Dephasing by a random telegraph fluctuator: free decay and echo

PREMISES AND RESULT

▸ The qubit (premise P1). Two levels |0⟩ and |1⟩ of an electron in a silicon quantum dot form the qubit, with σz = |0⟩⟨0| − |1⟩⟨1|. A trap in the neighbouring SiO₂ is filled or empty, and these charge states are labelled ξ = +1 and ξ = −1. The Hamiltonian is taken to be

H(t) = (ħ/2)[Ω + vξ(t)]σz.   (1)

Here Ω is the mean angular frequency of the qubit and v > 0 is a constant. The angular frequency is shifted by ±v, so one switch of the trap changes it by 2v.

▸ The trap (P2). The variable ξ(t) is a classical Markov process. In a short time dt it changes sign with probability γ dt, whatever its present value, its past and the state of the qubit. Thus γ > 0 is the rate each way, and the mean dwell time is 1/γ. A switch changes ξ by −2ξ, so its mean relaxes at the rate 2γ and ⟨ξ(t)ξ(t′)⟩ = exp(−2γ|t − t′|). Angular brackets denote the average over histories of the trap.

▸ The start (P3). At t = 0 each value of ξ has probability 1/2, independently of the state in which the qubit is prepared.

▸ The pulse (P4). In the echo, an instantaneous π rotation about x is applied at τ = t/2 and leaves the trap undisturbed. The symbol t is the total time from preparation to readout, in the echo as in the free decay.

▸ What is averaged. For one history, (1) multiplies the element ρ₀₁ of the qubit density matrix by exp(−iΩt − iφ), where φ = v∫₀ᵗ ξ(t′) dt′. This evolution is unitary, and a rotation about z would undo φ if the history were recorded. The loss of coherence belongs to the average over unrecorded histories.

The pulse exchanges ρ₀₁ and ρ₁₀. If φ₁ and φ₂ are the parts of φ gathered before and after it, then ρ₀₁(t) = ρ₁₀(0) exp(iφ₁ − iφ₂), and Ω has cancelled. The free and echo coherence factors are therefore

W_F(t) = ⟨exp(−iφ)⟩,   W_E(t) = ⟨exp(iφ₁ − iφ₂)⟩.   (2)

Both are real, because the replacement ξ → −ξ conjugates them and leaves the statistics unchanged.

▸ The result. With μ = √(γ² − v²),

W_F(t) = exp(−γt)[cosh μt + (γ/μ) sinh μt],   (3)

W_E(t) = exp(−γt)[γ² cosh μt + γμ sinh μt − v²]/μ².   (4)

Both expressions are even in μ, so the sign of the root is immaterial. For v > γ the root is imaginary, and at v = γ the limit μ → 0 is meant.

FIRST ROUTE: EQUATIONS OF MOTION RESOLVED BY TRAP STATE

▸ Why two unknowns are needed. Differentiating (2) gives dW_F/dt = −iv⟨ξ exp(−iφ)⟩, which contains a new average. To obtain a closed system, let w₊(t) be the average of exp(−iφ)(1 + ξ(t))/2 and w₋(t) the average of exp(−iφ)(1 − ξ(t))/2. Each collects the histories that end in one trap state, with the probability of that state included. Hence W_F = w₊ + w₋, and P3 gives w₊(0) = w₋(0) = 1/2.

▸ The balance over one time step. A history ends in the state +1 at t + dt either by staying there, with probability 1 − γ dt and an added phase factor exp(−iv dt), or by arriving from −1, with probability γ dt. By P2 these probabilities are independent of the phase already gathered, so they can be taken outside the average:

w±(t + dt) = (1 − γ dt)(1 ∓ iv dt) w±(t) + γ dt w∓(t) + O(dt²).   (5)

The phase gathered during a step that contains a switch is of order dt and multiplies a probability of order dt. It is therefore part of the remainder, as are double switches.

▸ The matrix form. Let w be the column (w₊, w₋). Let X be the 2 × 2 matrix that exchanges its entries, and let Z = diag(1, −1). These matrices act on the label of the trap, and they obey X² = Z² = 1 and XZ = −ZX. As dt → 0, (5) becomes

dw/dt = Mw,   M = −γ + N,   N = γX − ivZ,   (6)

where a scalar stands for that multiple of the unit matrix. With the column u = (1, 1), the initial vector is u/2, and multiplying by the row uᵀ sums over the final trap state.

▸ Where the square root comes from. The cross terms in N² cancel because X and Z anticommute, leaving N² = γ² − v² = μ². The even powers in the exponential series then sum to a hyperbolic cosine and the odd powers to a hyperbolic sine:

exp(Mt) = exp(−γt)[c(t) + s(t)N],   c(t) = cosh μt,   s(t) = (sinh μt)/μ.   (7)

No eigenvectors have been used. Equation (7) thus holds also at v = γ, where N² = 0, the matrix M cannot be diagonalised, and c = 1, s = t.

▸ The free decay. Since Xu = u, one has uᵀXu/2 = 1, while uᵀZu/2 = 0. Therefore

W_F = uᵀ exp(Mt) u/2 = exp(−γt)[c(t) + γs(t)],

which is (3).

▸ What the pulse does to the matrix. According to (2), the phase of the first half enters with the opposite sign. In that half v is replaced by −v, which turns M into its complex conjugate M*. By P4 both entries of w pass through the pulse unchanged. With the earlier interval on the right,

W_E = uᵀ exp(Mτ) exp(M*τ) u/2.   (8)

Inserting (7), with c and s now evaluated at τ, gives the matrix product

exp(−γt)[c² + cs(N + N*) + s²NN*],

in which N + N* = 2γX and NN* = γ² + v² + iγv(XZ − ZX). The commutator gives zero between uᵀ and u, because X can act on u in one term and on uᵀ in the other. What remains is

W_E = exp(−γt)[c² + 2γcs + (γ² + v²)s²].

▸ From half time to total time. The double-argument formulas give c² = (cosh μt + 1)/2, s² = (cosh μt − 1)/(2μ²) and 2cs = (sinh μt)/μ. The coefficient of cosh μt is then (μ² + γ² + v²)/(2μ²) = γ²/μ². The constant term is (μ² − γ² − v²)/(2μ²) = −v²/μ². Together with the term (γ/μ) sinh μt, these give (4).

SECOND ROUTE: SUM OVER SWITCHING HISTORIES

▸ The weight of one history. The probability of no switch during a time T is the limit of (1 − γ dt) raised to the power T/dt, which is exp(−γT). A history with n switches at times 0 < t₁ < … < tₙ < t consists of n + 1 dwell intervals whose lengths add up to t. For a given initial state its probability is

γⁿ exp(−γt) dt₁ … dtₙ.   (9)

This weight is independent of where the switches lie. The sum over histories is thereby reduced to finding volumes in the space of switching times.

▸ The variable that fixes the phase. Take ξ(0) = +1 for now. Let T₊ and T₋ be the total times spent in the two states, and write T± = t(1 ± x)/2 with −1 ≤ x ≤ 1. With the abbreviations a = γt and b = vt, the phase is φ = v(T₊ − T₋) = bx. The history without a switch has x = 1 and probability exp(−a).

▸ Counting the histories with a given x. A set of j + 1 non-negative lengths with a prescribed sum T has j free coordinates and fills the volume Tʲ/j!. As integration variables take T₊, the free lengths in the state +1 and the free lengths in the state −1. The change from the switching times to these variables is linear, with a Jacobian of modulus 1. Also dT₊ = (t/2) dx and T₊T₋ = t²(1 − x²)/4.

For n = 2k + 1 switches, with k ≥ 0, each state has k + 1 intervals. The volume is (T₊T₋)ᵏ dT₊/(k!)², and (9) gives the density in x

exp(−a) (a/2)²ᵏ⁺¹ (1 − x²)ᵏ/(k!)².   (10)

For n = 2k switches, with k ≥ 1, the initial state has k + 1 intervals and the other state has k. The volume is T₊ᵏ T₋ᵏ⁻¹ dT₊/[k!(k − 1)!], and the density is

exp(−a) (a/2)²ᵏ (1 + x)(1 − x²)ᵏ⁻¹/[k!(k − 1)!].   (11)

▸ The distribution of the phase. The sums of (10) and (11) over k are the power series of the modified Bessel functions I₀ and I₁. With z = a√(1 − x²), the full density is

f(x) = exp(−a){δ(x − 1) + (a/2)[I₀(z) + (1 + x) I₁(z)/√(1 − x²)]},   (12)

where the delta function carries its whole weight inside the interval. Define G(t) as the integral of f(x) exp(−ibx), and write G = C − iS. The real functions C and S are the averages of cos bx and sin bx for the start ξ(0) = +1.

▸ The cosine average, term by term. Expand cos bx in the terms (−b²)ᵐx²ᵐ/(2m)!. All the series converge absolutely and uniformly on the interval, so they may be integrated term by term and rearranged. Euler's beta integral gives

∫₋₁¹ x²ᵐ(1 − x²)ᵏ dx = 2·4ᵏ k! (2m)! (k + m)!/[m! (2k + 2m + 1)!].   (13)

Put L = k + m and leave aside the common factor exp(−a). By (13), the term (k, m) from the odd histories (10) is

a [L!/(k! m!)] a²ᵏ(−b²)ᵐ/(2L + 1)!.

At fixed L the binomial theorem sums these terms to a(a² − b²)ᴸ/(2L + 1)!. Since a² − b² = (μt)², the sum over L is (γ/μ) sinh μt.

In the even histories (11), the x in the factor 1 + x drops out by parity. Using (13) with k − 1 in place of k gives the term

[L!/(k! m!)] a²ᵏ(−b²)ᵐ/(2L)!,   k ≥ 1.

The terms with k = 0, which the binomial sum lacks, are those of cos b, and the history without a switch supplies them. The sum at fixed L is then (a² − b²)ᴸ/(2L)!, and the sum over L is cosh μt. Altogether,

C(t) = exp(−γt)[cosh μt + (γ/μ) sinh μt].   (14)

▸ The free decay. The start ξ(0) = −1 reverses the phase and gives G* in place of G. By P3, W_F = (G + G*)/2 = C, which is (3). Its hyperbolic cosine comes from the histories with an even number of switches, and its hyperbolic sine from those with an odd number.

▸ The sine average, by parts. The part of the continuous density in (12) that is odd in x equals −(1/2) exp(−a) dI₀(z)/dx, because dI₀/dz = I₁ and dz/dx = −ax/√(1 − x²). Multiply it by sin bx and integrate by parts. Since I₀ = 1 at both ends, the boundary term is −exp(−a) sin b, which cancels the contribution of the delta function. The remainder is (b/2) exp(−a) times the integral of I₀(z) cos bx. This is b/a = v/γ times the contribution of the odd histories to C, so

S(t) = exp(−γt)(v/μ) sinh μt.   (15)

▸ The echo, read outward from the pulse. The value ξ(τ) is ξ(0) times a sign fixed by the number of earlier switches. By P3 it is therefore +1 or −1 with probability 1/2 for every set of switching times, and so it is independent of those times. The weight (9) splits into one factor for each half, and it is unchanged when the first half is reflected in time. Given ξ(τ), the first half read backward and the second half read forward are thus independent histories of length τ, with the same law and the same initial state. The integral φ₁ is the same in either direction of reading.

For ξ(τ) = +1 the average of exp(iφ₁ − iφ₂) factorises into G*(τ)G(τ). For ξ(τ) = −1 the two factors change places. Hence

W_E(t) = |G(τ)|² = C(τ)² + S(τ)².   (16)

Insert (14) and (15), and use cosh² μτ = 1 + sinh² μτ and μ² + γ² + v² = 2γ². The result is

W_E = exp(−γt)[1 + (2γ²/μ²) sinh² μτ + (γ/μ) sinh μt].

With 2 sinh² μτ = cosh μt − 1 and 1 − γ²/μ² = −v²/μ², this is (4).

WHAT EACH ROUTE ASSUMES

▸ Common ground. Both routes start from (2). That reduction uses P1, which makes the Hamiltonians at different times commute, and P4, which makes the pulse a plain reversal of sign. It also uses the clause of P2 that the trap does not respond to the qubit, so that one probability weight serves for both qubit levels. Neither route truncates an expansion in v/γ or in t. Under P1 to P4, equations (3) and (4) hold for all positive v and γ and all t ≥ 0.

▸ The first route. It uses the Markov property locally, in (5), where the chance of a switch is separated from the accumulated phase. Equal rates are not needed to close the system. With a rate γ₊ out of the state +1 and a rate γ₋ out of the state −1, the same balance gives dw±/dt = −(γ± ± iv)w± + γ∓w∓. Equality enters afterwards, in the form (6) that leads to (7).

P3 enters through the initial vector and nowhere else. A start with ⟨ξ(0)⟩ = η replaces u by u + ηZu on the right of the matrix products. This adds −iηv s(t) exp(−γt) to W_F. Since (XZ − ZX)Z = 2X, it adds 2iηγv s(τ)² exp(−γt) to W_E. The real parts remain (3) and (4). No reversal of time is invoked, and further instantaneous pulses add further factors to (8), with M and M* alternating.

▸ The second route. It uses P2 globally, as independent exponential dwell times with one common rate. That common rate makes the weight (9) uniform in the switching times. No equation of motion for an average is needed, and the route yields the whole distribution (12).

For the free decay P3 enters in the last step. A biased start gives C − iηS, in agreement with the first route. For the echo P3 is needed earlier, since with a biased start ξ(τ) is correlated with the number of earlier switches and the argument for (16) fails. The central position of the pulse is what makes (16) a squared modulus. For unequal intervals τ₁ and τ₂ the same argument gives C(τ₁)C(τ₂) + S(τ₁)S(τ₂) for the second average in (2).

READING THE RESULT

▸ The echo cannot rise. Splitting a free decay at its midpoint, as in the argument for (16), gives W_F(t) as the real part of G(τ)², which is C(τ)² − S(τ)². Subtracting this from (16), and separately differentiating (4), gives

W_E − W_F = 2S(τ)²,   dW_E/dt = −2γS(τ)².   (17)

The echo is therefore non-negative, non-increasing and at least as large as the free decay. At short times S(τ) = vt/2 + O(t²), so W_E = 1 − γv²t³/6 + O(t⁴), while (3) gives W_F = 1 − v²t²/2 + O(t³).

▸ Fast switching, γ > v. The root μ is real. Equation (3) is a sum of two exponentials with rates γ − μ and γ + μ, and (4) contains a third with rate γ. The slowest rate is the same in both:

Γ = γ − μ = v²/(γ + μ) = v²/(2γ) + v⁴/(8γ³) + ….   (18)

Its amplitude is (γ + μ)/(2μ) in W_F and γ(γ + μ)/(2μ²) in W_E. As v/γ → 0 these amplitudes tend to 1 and the others to 0, so both signals approach exp(−Γt) with Γ → v²/(2γ). Faster switching thus slows the dephasing, and the pulse leaves the long-time rate unchanged.

▸ The boundary, γ = v. The limit μ → 0 gives W_F = exp(−γt)(1 + γt) and W_E = exp(−γt)(1 + γt + γ²t²/2).

▸ Slow switching, v > γ. Put μ = iω with ω = √(v² − γ²). Then

W_F = exp(−γt)[cos ωt + (γ/ω) sin ωt],   (19)

W_E = exp(−γt)[v² − γ² cos ωt + γω sin ωt]/ω².   (20)

The free signal beats at the angular frequency ω and first vanishes at t = [π/2 + arctan(γ/ω)]/ω. The envelope of both signals decays at the rate γ. Since (18) falls with increasing γ, the long-time rate at fixed v is greatest at γ = v, where it equals v.

▸ Why the echo has plateaus. For v > γ, (17) reads

dW_E/dt = −2γ(v/ω)² exp(−γt) sin²(ωt/2).

The slope has a double zero at each t = 2πj/ω, with j = 1, 2, …, so the first and second derivatives of W_E vanish there. By (20) the height of such a plateau is exp(−2πjγ/ω). The time and height of the first plateau thus determine ω and γ, and with them v = √(ω² + γ²).

▸ What the variance misses. The correlation function of P2 gives ⟨φ²⟩ = (v²/γ)[t − (1 − exp(−2γt))/(2γ)]. A Gaussian phase with this variance would give the coherence exp(−⟨φ²⟩/2). Its long-time rate is v²/(2γ), the first term of (18). Being positive, it cannot reproduce the changes of sign in (19).

A MODEL TRAP

▸ From charge to frequency shift. Let oxide and silicon fill two half-spaces, with no gates or free carriers. For silicon the model adopts the relative permittivity ε₁ = 11.7 (compiled value at 300 K, Ioffe Institute), and for the oxide an assumed ε₂ = 4. The trap is a point in the oxide whose charge changes by one elementary charge q. The dot is a point in the silicon at an assumed distance d = 20 nm from it. By the method of images, the field at the dot changes by

ΔF = q/[2πε₀(ε₁ + ε₂)d²] = 4.59 × 10⁵ V/m.

Let the qubit frequency, in cycles per second, vary linearly with the field along the line from trap to dot, with an assumed coefficient κ = 1 Hz per V/m. The full jump in angular frequency is 2v = 2πκΔF, so v = 1.44 rad/μs. This value and those below belong to the model.

▸ A slow trap. For an assumed γ = 0.20 μs⁻¹, which is below v, (19) first vanishes at 1.20 μs. The first plateau of (20) lies at 4.40 μs and has the height 0.414. The free signal first falls to 1/e at 0.883 μs and the echo at 5.74 μs, so the pulse lengthens this time by a factor of 6.49.

The total time t runs along the horizontal axis of the plot, which shows the free decay (19) and the echo (20) at fixed v = 1.44 rad/μs and γ = 0.20 μs⁻¹. The free signal beats and changes sign, which the Gaussian coherence exp(−⟨φ²⟩/2) cannot do. The echo descends in steps and meets the free signal on each plateau, at t = 2πj/ω.

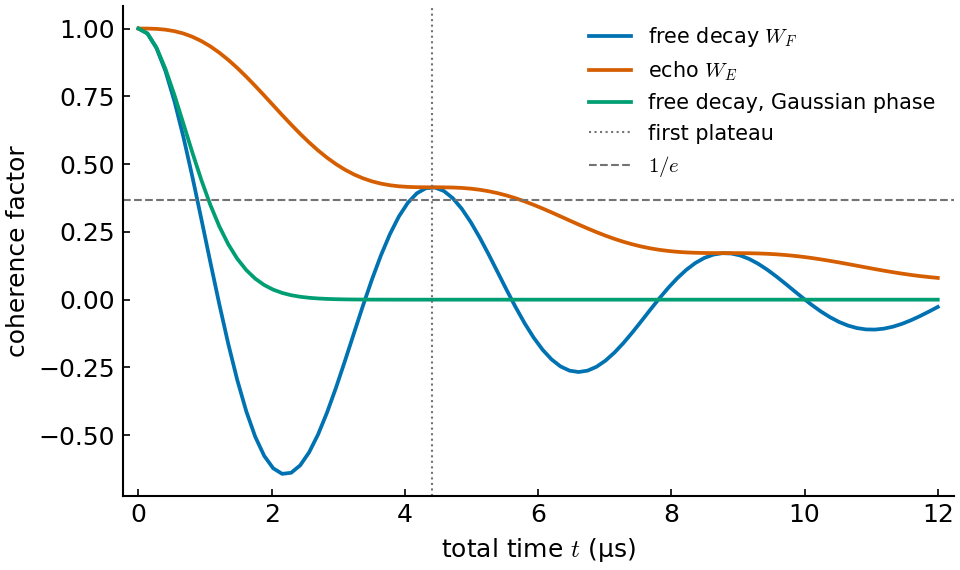

▸ A fast trap. For an assumed γ = 20 μs⁻¹, which is above v, (18) gives 1/Γ = 19.25 μs, and its first term gives 2γ/v² = 19.27 μs. The free signal falls to 1/e at 19.27 μs and the echo at 19.32 μs, so the pulse lengthens this time by less than one percent.